# Mode partition noise: power penalty and side-mode error floor

A laser can emit constant total power while the split of that power among its longitudinal modes fluctuates. Dispersion delays each mode differently, so the fluctuating split becomes amplitude noise at the receiver. The five problems below derive this noise, its power penalty and its error floors.

**Model and conventions**

- The bit rate is $B$ and the pattern is alternating, with transmitted power $P[1+\cos(\pi Bt)]$. Marks are sampled at $t=0$, spaces at $t=1/B$, and the threshold sits at $P$.
- Mode $i$ carries a share $a_i\ge 0$ of the power, with $\sum_i a_i=1$. The shares are random, but constant over the bits that overlap at one decision.
- Fibre of length $L$ and dispersion $D$ delays mode $i$ by $\tau_i=DL(\lambda_i-\lambda_0)$, where $\lambda_0$ is the mean wavelength. Loss is left out, and each mode is monochromatic.
- Bars and angle brackets denote means. Penalties are in optical decibels, and the photocurrent is proportional to optical power.

## Problem 1: From mode shares to amplitude noise

Let the shares obey $\langle a_ia_j\rangle=(1-k^2)\,\bar a_i\bar a_j$ for $i\neq j$, with one partition coefficient $k$ for all pairs. Find the variance of the received amplitude.

**Solution.** At the mark, the received power is

$$P\sum_i a_i[1+\cos(\pi B\tau_i)]=P(1+X),\qquad X=\sum_i a_if_i,\quad f_i=\cos(\pi B\tau_i).$$

The constant total power makes the first term noiseless. At the space the power is $P(1-X)$, so both decisions depend on the same $X$: it is 1 without dispersion, and an error means $X<0$ when receiver noise is absent.

For $i\ne j$ the covariance is $-k^2\bar a_i\bar a_j$. Since $\sum_j a_j$ is constant, the covariances of $a_i$ with all shares add to zero, which fixes the variance:

$$\mathrm{var}(a_i)=k^2\bar a_i\sum_{j\ne i}\bar a_j=k^2\bar a_i(1-\bar a_i).$$

Summing over all pairs gives

$$\mathrm{var}(X)=k^2\left[\sum_i\bar a_if_i^2-\Big(\sum_i\bar a_if_i\Big)^2\right].$$

Because shares are not negative, $0\le k\le1$. One process that meets the premise puts all power into a single mode with probability $k^2$, choosing mode $i$ with probability $\bar a_i$, and otherwise emits the mean split.

## Problem 2: A Gaussian spectrum

Replace the mean spectrum by a Gaussian of rms width $\sigma_\lambda$. Find the mean $m$ and the standard deviation $r$ of $X$.

**Solution.** Write $\lambda-\lambda_0=\sigma_\lambda x$ with $x$ a standard normal variable, and define

$$\beta=\pi BLD\sigma_\lambda .$$

The Gaussian average $\langle\cos(\beta x)\rangle=e^{-\beta^2/2}$ gives

$$m=e^{-\beta^2/2},\qquad \langle\cos^2(\beta x)\rangle=\tfrac12\left(1+e^{-2\beta^2}\right).$$

The bracket of Problem 1 is then a perfect square:

$$\tfrac12\left(1+e^{-2\beta^2}\right)-e^{-\beta^2}=\tfrac12\left(1-e^{-\beta^2}\right)^2 .$$

Hence

$$\boxed{r=\frac{k}{\sqrt2}\left[1-e^{-(\pi BLD\sigma_\lambda)^2}\right]}$$

This $r$ is the noise relative to the *undispersed* amplitude. Relative to the mean amplitude that arrives, the noise is

$$\frac rm=\sqrt2\,k\,\sinh\frac{\beta^2}{2}.$$

## Problem 3: Penalty and error floor

The receiver adds Gaussian noise of standard deviation $\sigma_T$, independent of the signal. Treat $X$ as Gaussian too, so that the error probability is $\tfrac12\mathrm{erfc}(Q/\sqrt2)$, with $Q$ the mean decision amplitude divided by the total noise. How much extra power keeps $Q$ at its target?

**Solution.** Let $A$ be the undispersed signal amplitude in the photocurrent. Independent variances add:

$$Q=\frac{mA}{\sqrt{\sigma_T^2+r^2A^2}}\quad\Rightarrow\quad A=\frac{Q\sigma_T}{\sqrt{m^2-Q^2r^2}} .$$

Without dispersion, $A_0=Q\sigma_T$. The penalty $10\log_{10}(A/A_0)$ is therefore

$$\delta_{\rm tot}=-5\log_{10}\left(m^2-Q^2r^2\right).$$

It contains both the mean eye closure and the partition noise. If the mean eye is held at its undispersed height, $m=1$, what remains is the fixed-eye penalty

$$\boxed{\delta=-5\log_{10}\left(1-Q^2r^2\right)}$$

Since $m\le1$, $\delta$ is a lower bound on $\delta_{\rm tot}$.

As $A\to\infty$, $Q$ tends to $m/r$ and no further. More power then no longer helps: this is the error floor. The target $Q$ becomes unreachable at

- $Qr=1$ with a fixed eye, so $\beta^2=-\ln\left[1-\sqrt2/(kQ)\right]$, which requires $kQ>\sqrt2$;
- $Qr=m$ with eye closure, so $\beta^2=2\,\mathrm{arsinh}\left[1/(\sqrt2\,kQ)\right]$.

With growing $\beta$, $r$ rises and $m$ falls, so the second limit comes at the shorter length.

## Problem 4: A nearly single-mode laser

Now let there be a main mode and one side mode, with mean power ratio $M=\bar a_m/\bar a_s$ (the mode suppression ratio, MSR). The side-mode share is exponentially distributed. The clock follows the main mode, and the side mode arrives later by $\tau$. Find the error floor with receiver noise set to zero.

**Solution.** Since $a_m=1-a_s$,

$$X=1-a_s\left[1-\cos(\pi B\tau)\right].$$

An error, $X<0$, requires $a_s>1/[1-\cos(\pi B\tau)]$. This threshold is lowest at $\tau=1/B$, where the side mode arrives one bit late and inverted. There the condition is $a_s>\tfrac12$.

The shares add to one, so $\bar a_s=1/(M+1)$, and

$$p=\int_{1/2}^{\infty}(M+1)\,e^{-(M+1)a}\,da=e^{-(M+1)/2}<e^{-M/2}.$$

The exponential law also assigns probability $p^2$ to $a_s>1$, where the main mode would have negative power. These outcomes are counted here as errors.

With $M$ referring to the main mode, $e^{-M/2}$ is thus an upper bound; if the ratio is instead taken as total power to mean side-mode power, $e^{-\mathrm{MSR}/2}$ is the floor itself. A target error probability $p_0$ is met at every delay if

$$\boxed{M\ge2\ln(1/p_0)}$$

## Problem 5: A Fabry-Perot laser on dispersive fibre

A 1.55 µm Fabry-Perot laser sends 2.5 Gbit/s through fibre with $D=$ 17 ps/(nm km). The target error probability is 10⁻⁹. Assume a model laser with $\sigma_\lambda=$ 2 nm, $k=$ 0.5 and a mode spacing of 1.1 nm. Find the penalties at 2 km and 2.8 km, the limiting lengths, and the side-mode suppression needed by a nearly single-mode laser.

**Solution.** Solving $\tfrac12\mathrm{erfc}(Q/\sqrt2)=p_0$ gives $Q=$ 6.00. The formulas of Problems 2 and 3 then yield:

| Quantity | 2 km | 2.8 km |
|---|---|---|
| $\beta$ | 0.534 | 0.748 |
| $r$ | 0.0877 | 0.151 |
| $m$ | 0.867 | 0.756 |
| $Qr$ | 0.526 | 0.908 |
| fixed-eye penalty $\delta$ (dB) | 0.704 | 3.78 |
| total penalty $\delta_{\rm tot}$ (dB) | 1.62 | target unreachable |

Summing over the discrete modes at 2 km, with Gaussian weights and one mode at $\lambda_0$, gives $r=$ 0.0877, which confirms the integral.

The limiting length is 2.99 km with a fixed eye and 2.56 km with eye closure. The longer link lies between the two. Its fixed-eye penalty is finite, but $Qr>m$, so the target cannot be reached at any power: $Q$ saturates at 4.99, and the error floor is 2.96 × 10⁻⁷.

The plot below shows $Qr$ and the mean eye height $m$ against fibre length, with $Q$ fixed at its target value of 6.00, $k=$ 0.5, $\sigma_\lambda=$ 2 nm, $D=$ 17 ps/(nm km) and a bit rate of 2.5 Gbit/s. The rising curve meets $m$ at 2.56 km, the limit with eye closure, and reaches the fixed-eye height only at 2.99 km. At the longer link, marked by the vertical line, $Qr$ is already above $m$ but still below 1.

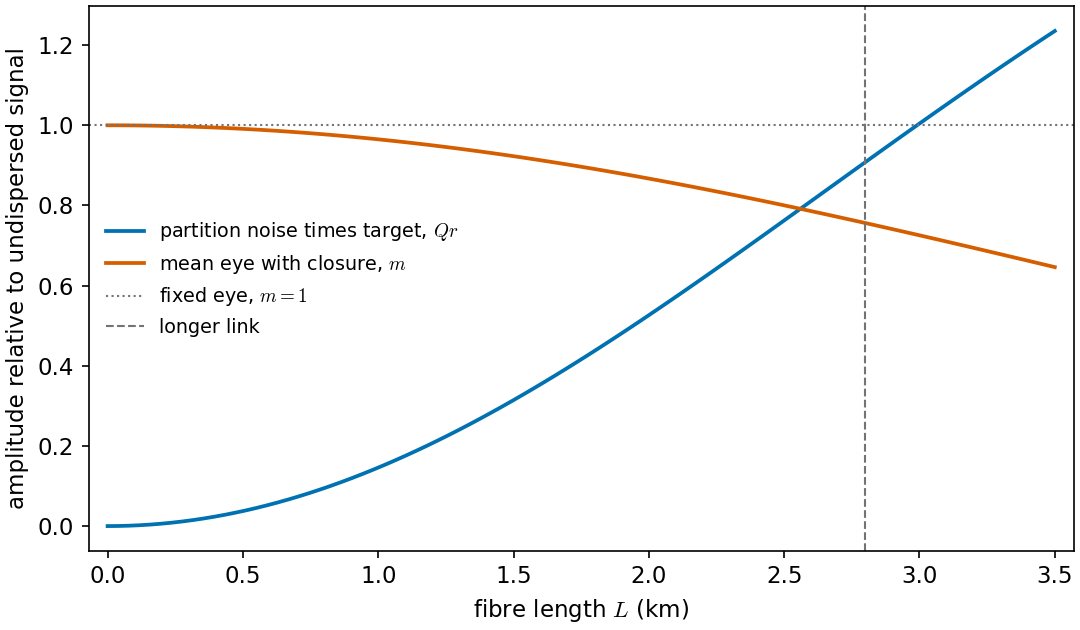

**Nearly single-mode laser.** Keep the same spacing between the main mode and one side mode. The side mode is a full bit late at

$$L=\frac{1}{BD\,\Delta\lambda},$$

which is 21.4 km. For the target error probability, the bound of Problem 4 requires $M\ge$ 41.4, or 16.2 dB. Rounding up to $M=$ 42 gives $e^{-M/2}=$ 7.58 × 10⁻¹⁰ and a floor $e^{-(M+1)/2}=$ 4.60 × 10⁻¹⁰, both below the target. Since a one-bit delay is the worst case, this suppression suffices at every fibre length within the two-mode model.